# Silane through two stages with a common bypass: a wrong attempt and its repair

**The attempt labelled W1 to W3 below is wrong.** It squares the single-stage penetration although the same streamlines bypass both stages. I write it out to find the line at which it fails.

## Model and single stage

I consider a model multi-inlet head in which a partly blocked inlet sends a fraction $b$ = 0.1 % of the process gas along a cold path. Two identical hot zones follow in line, and the cold path runs past both. My premises are these:

- The flow is steady. Silane is dilute in an inert carrier, and the composition is uniform at the inlet.
- The cold path takes the same fraction $b$ of the carrier flow in both stages, with $0<b<1$.
- No silane reacts on the cold path or between the stages, and no gas crosses between the paths within a stage.
- Each hot zone is in plug flow with residence time $\tau$ and destroys silane at first order with a constant rate coefficient $k$.

The penetration $P$ is the molar flow of silane leaving divided by the molar flow entering. The destruction or removal efficiency is $\mathrm{DRE}=1-P$.

Along the hot path the silane flow $n$ obeys $dn/dt=-kn$, where $t$ is the travel time. The fraction surviving one hot zone is therefore

$$s=e^{-\mathrm{Da}},\qquad \mathrm{Da}=k\tau ,$$

with Da the Damköhler number. Adding the cold and hot contributions gives

$$P_1=b+(1-b)s. \tag{1}$$

Since $(1-b)s>0$, the DRE of one stage lies below $1-b$, and it approaches this ceiling as $\mathrm{Da}\to\infty$.

I assume $k$ = 200 s⁻¹, $\tau$ = 0.04 s and a silane feed $n_0$ = 0.001 mol/s, so all numerical results belong to the model. These values give Da = 8, $s$ = 3.35 × 10⁻⁴ and $P_1$ = 0.00134. The single-stage DRE of 99.866 % misses the target I set for this exercise, 99.99 %.

## The wrong attempt

**W1.** The first stage passes a silane flow $n_1=P_1n_0$.

**W2 (wrong).** The second stage has the same $b$ and the same Da, so it passes $n_2=P_1n_1$.

**W3 (wrong result).** The pair therefore has the penetration

$$P_{\mathrm{wrong}}=P_1^2=\left[b+(1-b)s\right]^2 .$$

This gives $P_{\mathrm{wrong}}$ = 1.78 × 10⁻⁶ and a DRE of 99.99982 %. I would conclude, wrongly, that the second stage meets the target and that the blockage can stay.

## The symptom

I count the silane on the cold path. It enters at $bn_0$ = 1.00 × 10⁻⁶ mol/s, meets neither hot zone and reaches the exhaust undiminished. Yet W3 puts the entire silane outflow at 1.78 × 10⁻⁹ mol/s. The claimed total is smaller than one of its parts, so the hot path would have to deliver a negative flow.

The limit of fast reaction shows the same defect. As $\mathrm{Da}\to\infty$, W3 tends to $b^2$, whereas the untouched stream alone contributes $b$.

For a second check I cut a single stage in half with an imaginary plane. Each half has bypass $b$ and Damköhler number $\mathrm{Da}/2$, so the reasoning of W2 gives

$$P_{\mathrm{cut}}=\left[b+(1-b)e^{-\mathrm{Da}/2}\right]^2 .$$

This is 3.72 × 10⁻⁴, against 0.00134 from equation (1) for the same apparatus. An imaginary plane changes no flow and no rate, so a correct rule for joining stages has to return equation (1).

## The faulty line

The fault is in W2. Equation (1) weights each path by its share of the **silane**, while $b$ is defined as a share of the **carrier**. The two shares agree at the first inlet because the composition there is uniform.

After the first stage the cold path carries $bn_0$ and the hot path $(1-b)sn_0$. The cold path's share of the remaining silane is then

$$f=\frac{b}{b+(1-b)s}=\frac{b}{P_1}.$$

In my setting $f$ = 74.9 %, carried by 0.1 % of the carrier. With the streams kept apart, W2 must be replaced by

$$n_2=\left[f+(1-f)s\right]n_1 . \tag{2}$$

The second stage passes the fraction 0.749 of the silane it receives, where W2 claimed 0.00134. By setting $f=b$, I had inserted a complete mixer between the stages without listing it among the premises.

## The mended derivation

I keep the two silane flows separate until the exhaust. Divided by $n_0$, they form a column with the cold path first. The inlet column $v$, the action $D$ of one stage and the summing row $u^{\mathsf T}$ are

$$v=\begin{pmatrix}b\\1-b\end{pmatrix},\qquad D=\begin{pmatrix}1&0\\0&s\end{pmatrix},\qquad u^{\mathsf T}=\begin{pmatrix}1&1\end{pmatrix},$$

so that $u^{\mathsf T}v=1$ and $u^{\mathsf T}Dv=P_1$.

To make the mixing explicit, I withdraw a fraction $m$ of each stream between the stages, blend the two portions, and return the blend in the ratio $b:(1-b)$. This restores both carrier flows and acts on the silane as

$$M=(1-m)\,\mathbb{1}+m\,v\,u^{\mathsf T},\qquad 0\le m\le 1,$$

where $\mathbb{1}$ is the unit matrix. The step conserves silane, since $u^{\mathsf T}M=u^{\mathsf T}$, and leaves a uniform composition unchanged, since $Mv=v$. The penetration of the pair is

$$P_2(m)=u^{\mathsf T}DMDv=(1-m)\,u^{\mathsf T}D^2v+m\left(u^{\mathsf T}Dv\right)^2 ,$$

that is,

$$P_2(m)=(1-m)\left[b+(1-b)s^2\right]+mP_1^2 . \tag{3}$$

Full remixing, $m=1$, gives the square $P_1^2$. My head has the same streamlines bypassing both stages, which is $m=0$, and its penetration is

$$\boxed{P_2(0)=b+(1-b)e^{-2\,\mathrm{Da}}} \tag{4}$$

Equation (2) gives the same result, because $P_1[f+(1-f)s]=b+(P_1-b)s=b+(1-b)s^2$.

The pair thus acts as one stage with twice the Damköhler number, and **its DRE stays below $1-b$**. Both symptoms are gone: the outflow exceeds the cold-path flow, and two halves with $\mathrm{Da}/2$ each reproduce equation (1).

The correct two-stage curve levels off at the same floor as the single-stage curve, $P=b$, and merely reaches it at half the Damköhler number. The plot shows the penetration against Da at the fixed bypass $b$ = 0.1 %, with my setting, Da = 8, and the penetration corresponding to my target DRE of 99.99 % marked. The wrong square $P_1^2$ follows the correct curve at small Da, but then falls through the floor towards $b^2$ and is the only curve to cross the target.

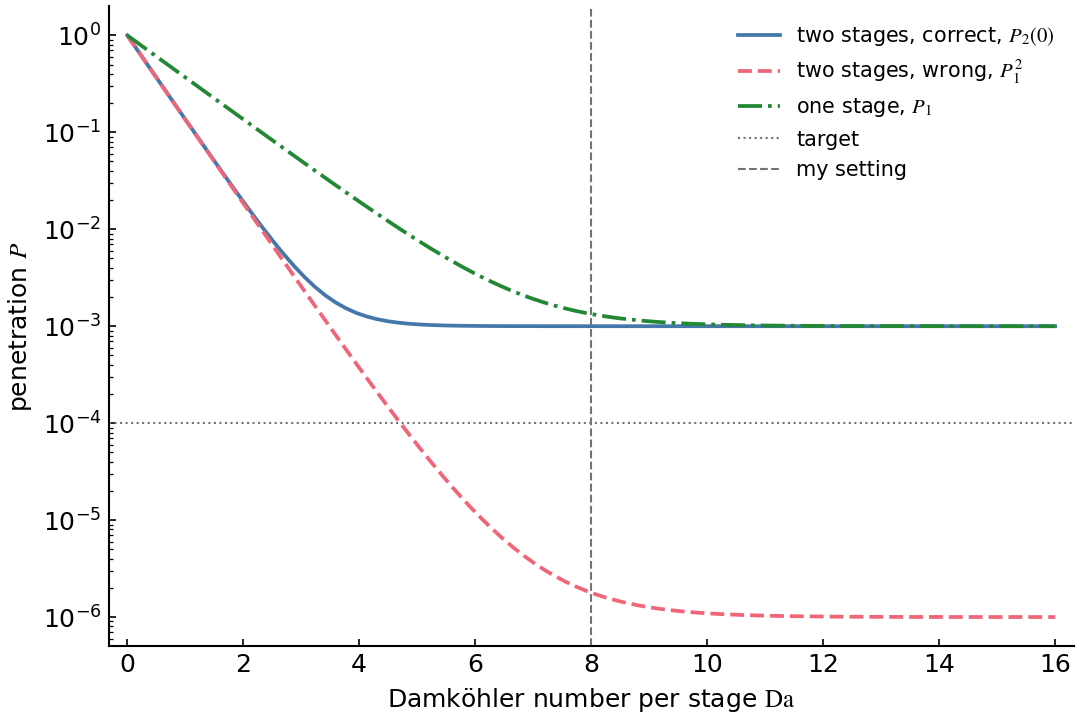

## The size of the error

Subtracting W3 from equation (4) and collecting powers of $s$, I find

$$\Delta=P_2(0)-P_1^2=b(1-b)\left(1-2s+s^2\right)=b(1-b)(1-s)^2 . \tag{5}$$

This is positive for $\mathrm{Da}>0$, so the slip understates the emission. The factor by which it does so is

$$\frac{P_2(0)}{P_1^2}=1+\frac{b(1-b)(1-s)^2}{\left[b+(1-b)s\right]^2}.$$

As Da grows, the numerator of the last term rises and its denominator falls. The factor therefore climbs monotonically from 1 at $\mathrm{Da}=0$ towards $1/b$ = 1000. The table shows my setting and three other assumed Damköhler numbers at the same bypass.

| Da | Wrong: $P_1^2$ | Correct: $P_2(0)$ | Correct / wrong |
|---|---|---|---|
| 2 | 0.0186 | 0.0193 | 1.04 |
| 4 | 3.72 × 10⁻⁴ | 0.00134 | 3.59 |
| 8 | 1.78 × 10⁻⁶ | 0.00100 | 561 |
| 16 | 1.00 × 10⁻⁶ | 0.00100 | 1000 |

At Da = 8 the correct DRE is 99.89999 %, against the claimed 99.99982 %. The silane outflow is 1.00 × 10⁻⁶ mol/s, which is 561 times the wrong figure. The verdict is reversed as well: the pair emits 10.0 times the penetration allowed by my target, $P_*$ = 1.00 × 10⁻⁴.

Since $b>P_*$, no increase of Da can meet the target without remixing. Equations (3) and (5) combine to $P_2(m)=P_1^2+(1-m)\Delta$, so at the present $b$ and Da the target requires

$$m\ge 1-\frac{P_*-P_1^2}{\Delta},$$

a remixed fraction of at least 90.2 %. If the streams stay apart, equation (4) requires instead

$$b\le\frac{P_*-s^2}{1-s^2},$$

so the bypass has to be reduced from 0.1 % to at most 0.00999 %.